Field dependence of the capture barrier of an SiO₂ trap

Problem

An electron trap lies in the SiO₂ gate oxide at x = 0.8 nm from a silicon channel, at T = 300 K. A uniform oxide field of magnitude F points from the gate towards the channel. The trap couples linearly to one classical harmonic lattice mode (ħω ≪ kT, with k Boltzmann's constant) whose stiffness is the same in both charge states.

Assume for this model trap a reorganisation energy L = 1.2 eV and a zero-field relaxed energy change D = 0.6 eV. Here D is the energy of the relaxed filled trap minus that of the relaxed empty trap with the electron at the conduction-band edge of the interface. Take the channel electrons as nondegenerate and the rate prefactor r₀, which contains the electron supply and the tunnel coupling, as independent of F.

(a) Derive the activation energy Ea for capture from the band edge, and dEa/dF.
(b) Evaluate both at F₁ = 0.3 V/nm and F₂ = 0.6 V/nm.
(c) Find the ratio of the capture rates at these fields, and compare it with a linear extrapolation of Ea from F₁.
(d) Show that, at both fields, electrons above the band edge need a larger total activation energy.

Solution

(a) The electrostatic potential at the trap exceeds that at the interface by Fx. For an electron of charge −q, the relaxed energy change is therefore

ΔE = D − qFx.

Scale the lattice coordinate u so that the empty trap relaxes to u = 0 and the filled trap to u = 1. Since L is the elastic energy of this displacement, the total energies are

U_empty = Lu²,  U_filled = L(u − 1)² + ΔE.

The electron tunnels at fixed u and conserves energy, so capture occurs where the curves cross; the lattice then relaxes by emitting phonons. Equating the energies gives 0 = L − 2Lu + ΔE, so the crossing lies at

u* = (L + ΔE)/(2L).

The activation energy is the elastic energy needed to reach it:

Ea = Lu*² = (L + D − qFx)²/(4L).

Differentiation gives

dEa/dF = −qx(L + D − qFx)/(2L) = −qx·u*.

The barrier thus falls with increasing field as long as qFx < L + D.

(b) At F₁, qF₁x = q × 0.3 V/nm × 0.8 nm = 0.240 eV, so ΔE = 0.360 eV and u* = 0.650. Then

Ea = (1.56 eV)²/(4.80 eV) = 0.507 eV,
dEa/dF = −q × 0.8 nm × 0.650 = −0.520 eV per V/nm.

At F₂, qF₂x = 0.480 eV, so ΔE = 0.120 eV and u* = 0.550. Then

Ea = (1.32 eV)²/(4.80 eV) = 0.363 eV,
dEa/dF = −q × 0.8 nm × 0.550 = −0.440 eV per V/nm.

(c) In thermal equilibrium the crossing has the Boltzmann weight exp(−Ea/kT), so the rate is r = r₀ exp(−Ea/kT). For the model trap,

r(F₂)/r(F₁) = exp(0.144 eV/0.02585 eV) = 262.

Because Ea is quadratic in F, with ΔF = F₂ − F₁,

Ea(F₂) = Ea(F₁) − qx·u*(F₁)ΔF + (qxΔF)²/(4L).

Linear extrapolation drops the last term, 12 meV. It predicts a ratio of 418, too large by the factor exp[(qxΔF)²/(4LkT)] = 1.59.

The barrier curves upwards from its tangent at F₁, as the plot of Ea against F shows for L = 1.2 eV, D = 0.6 eV and x = 0.8 nm. The gap, 12 meV at F₂, grows as the square of the distance from F₁, so linear extrapolation underestimates the barrier and overestimates the capture rate on both sides of F₁.

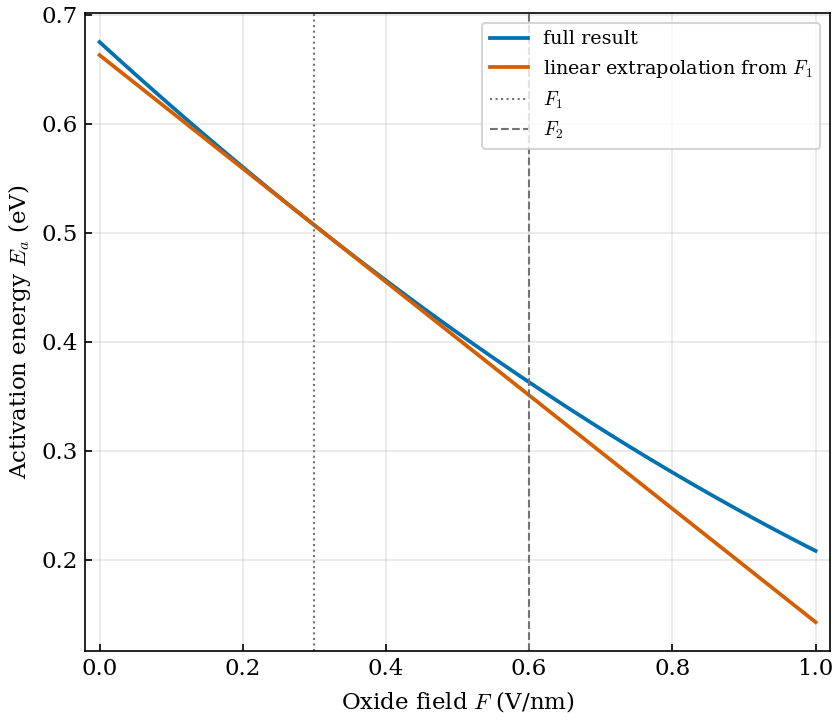

(d) An electron at energy ε ≥ 0 above the edge carries the additional Boltzmann factor exp(−ε/kT), and its relaxed energy change is ΔE − ε. Its total activation energy is

W(ε) = ε + (L + ΔE − ε)²/(4L),

with

dW/dε = (L − ΔE + ε)/(2L).

At both fields ΔE < L, so this derivative is positive and the minimum is W(0) = Ea, at the band edge.